\section*{Appendix: The half-space premise for a surface heat source on an anisotropic crystal}

\subsection*{Where the premise enters}

Let a crystal with a constant, symmetric, positive definite conductivity tensor $\mathbf K$ occupy $z>0$. A steady power $P$ enters at the origin of its otherwise insulated surface $z=0$. The half-space temperature rise is
\begin{equation}
T_\infty(\mathbf r)=\frac{P}{2\pi\sqrt{\det\mathbf K}\,\sqrt{\mathbf r\cdot\mathbf K^{-1}\mathbf r}} .
\label{eq:half}
\end{equation}
Since $\nabla(\mathbf r\cdot\mathbf K^{-1}\mathbf r)=2\mathbf K^{-1}\mathbf r$, the heat flux is
\begin{equation}
\mathbf q=-\mathbf K\nabla T_\infty=\frac{P\,\mathbf r}{2\pi\sqrt{\det\mathbf K}\,(\mathbf r\cdot\mathbf K^{-1}\mathbf r)^{3/2}} .
\label{eq:flux}
\end{equation}
It is radial, so $q_z=0$ on $z=0$ away from the source, whatever the crystal orientation.

The infinite depth enters through the remaining boundary condition, $T\to0$ as $|\mathbf r|\to\infty$. Now let the substrate have thickness $d$, unlimited lateral extent and a base held at the reference temperature. The condition becomes $T=0$ on $z=d$. Equation \eqref{eq:half} violates it, because $T_\infty$ is positive there.

\subsection*{The correction for finite thickness}

Write $\boldsymbol\rho=(x,y)$ and split the tensor into blocks,
\begin{equation}
\mathbf K=\begin{pmatrix}\mathbf A&\mathbf k\\ \mathbf k^{T}&\kappa\end{pmatrix},\qquad
\mathbf M=\mathbf A-\frac{\mathbf k\mathbf k^{T}}{\kappa},\qquad
\boldsymbol\xi=\boldsymbol\rho-\frac{\mathbf k}{\kappa}z ,
\end{equation}
where $\kappa=K_{zz}$. Block inversion gives
\begin{equation}
\mathbf r\cdot\mathbf K^{-1}\mathbf r=\boldsymbol\xi\cdot\mathbf M^{-1}\boldsymbol\xi+\frac{z^2}{\kappa},\qquad
\det\mathbf K=\kappa\det\mathbf M .
\end{equation}
With $\boldsymbol\xi$ and $z$ as independent variables, the chain rule gives
\begin{equation}
\nabla\cdot\mathbf K\nabla T=\nabla_\xi\cdot\mathbf M\nabla_\xi T+\kappa\,\partial_z^2T,\qquad
q_z=-\kappa\,\partial_zT .
\end{equation}
The shear thus removes the coupling between normal and lateral directions from both the heat equation and the insulation condition. It leaves the planes $z=0$ and $z=d$ in place.

Images can therefore be set at $\boldsymbol\xi=0$, $z=2nd$, with signs $(-1)^n$:
\begin{equation}
T=\frac{P}{2\pi\sqrt{\det\mathbf K}}\sum_{n=-\infty}^{\infty}
\frac{(-1)^n}{\sqrt{\boldsymbol\xi\cdot\mathbf M^{-1}\boldsymbol\xi+(z-2nd)^2/\kappa}} .
\end{equation}
The sum is even in $z$, which insulates the top. On $z=d$ the terms $n$ and $1-n$ cancel, which fixes the base temperature. In the original coordinates the images lie at $\boldsymbol\rho=2nd\,\mathbf k/\kappa$, hence along $\mathbf K\hat{\mathbf z}$ and not in general along the surface normal.

On the surface define $u^2=\boldsymbol\rho\cdot\mathbf M^{-1}\boldsymbol\rho$ and $D=d/\sqrt\kappa$. For $u<2D$ the image terms can be expanded in $u/D$. With
\begin{equation}
\sum_{n\ge1}\frac{(-1)^n}{n}=-\ln2,\qquad
\sum_{n\ge1}\frac{(-1)^n}{n^3}=-\frac34\zeta(3),
\end{equation}
the result is
\begin{equation}
T=\frac{P}{2\pi\sqrt{\det\mathbf K}}\left[\frac1u-\frac{\ln2}{D}+\frac{3\zeta(3)}{32}\frac{u^2}{D^3}+O\!\left(\frac{u^4}{D^5}\right)\right].
\label{eq:series}
\end{equation}
The first correction is
\begin{equation}
\boxed{\;\Delta T=-\frac{P\ln2}{2\pi d\sqrt{\det\mathbf M}}\;}
\label{eq:first}
\end{equation}
It does not depend on position. By superposition, a small surface source of any shape with total power $P$ receives the same shift to this order.

How far from a point source does the constant shift suffice? The surface ratio $T/T_\infty$, plotted against $u/D$ in a form that holds for any $\mathbf K$ and $d$, follows the shifted half-space result close to the source, but that approximation then falls too low and reaches zero at $u/D=$ 1.44, where the full image sum is still positive. The $u^2$ term extends the agreement to larger distances before it overestimates the temperature.

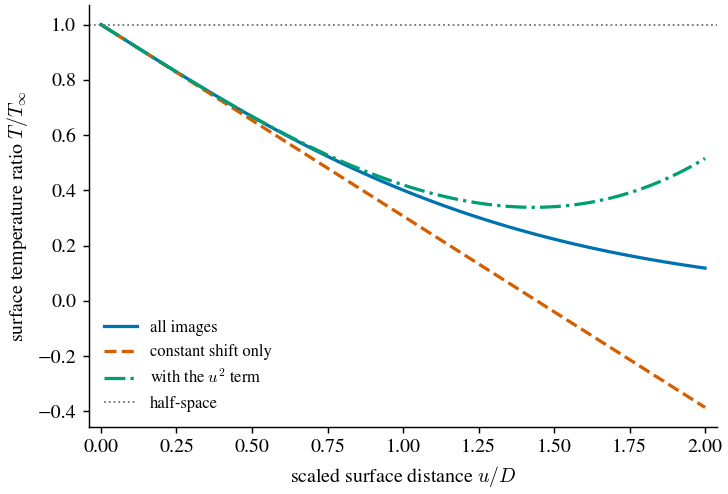

\subsection*{Size under a transistor hot spot}

Take a model monoclinic oxide substrate with assumed principal conductivities $k_1=$ 10, $k_2=$ 16 and $k_3=$ 24 W\,m$^{-1}$\,K$^{-1}$. Axis 3 is the twofold axis and lies in the surface along $y$. The surface normal is turned by $\varphi=\pi/6$ from axis 1 towards axis 2. Then
\begin{equation}
\kappa=k_1\cos^2\varphi+k_2\sin^2\varphi,\qquad
\mathbf M=\operatorname{diag}\!\left(\frac{k_1k_2}{\kappa},\,k_3\right).
\end{equation}

The hot spot is a uniformly heated disc of radius $a=$ 5 µm with $P=$ 10 mW, on a substrate of thickness $d=$ 50 µm. Integrating \eqref{eq:half} over the disc gives the half-space rise at its centre,
\begin{equation}
T_c=\frac{P}{2\pi^2a\sqrt{\det\mathbf K}}\int_0^{2\pi}\!\frac{d\psi}{\sqrt{\cos^2\psi/M_{xx}+\sin^2\psi/k_3}}
=\frac{2P\,\mathcal K(m)}{\pi^2a\sqrt{\kappa k_3}},
\end{equation}
where $m=1-M_{xx}/k_3$ and $\mathcal K(m)=\int_0^{\pi/2}(1-m\sin^2\psi)^{-1/2}d\psi$.

The model gives $T_c=$ 43.7 K and, from \eqref{eq:first}, $\Delta T=$ −1.21 K. The finite thickness therefore lowers the centre rise by 2.76 \% of its half-space value.

The next term follows from \eqref{eq:series} with the disc average $\langle u^2\rangle=(a^2/4)(1/M_{xx}+1/k_3)$. It adds 0.641 mK.

Orientation acts on the shift through $\det\mathbf M=k_1k_2k_3/\kappa$. At fixed $P$ and $d$, turning the normal from axis 1 to axis 2 multiplies $|\Delta T|$ by $\sqrt{k_2/k_1}=$ 1.26. The relative correction $|\Delta T|/T_c$ is proportional to $a/d$ at fixed orientation, so it vanishes as the hot spot shrinks.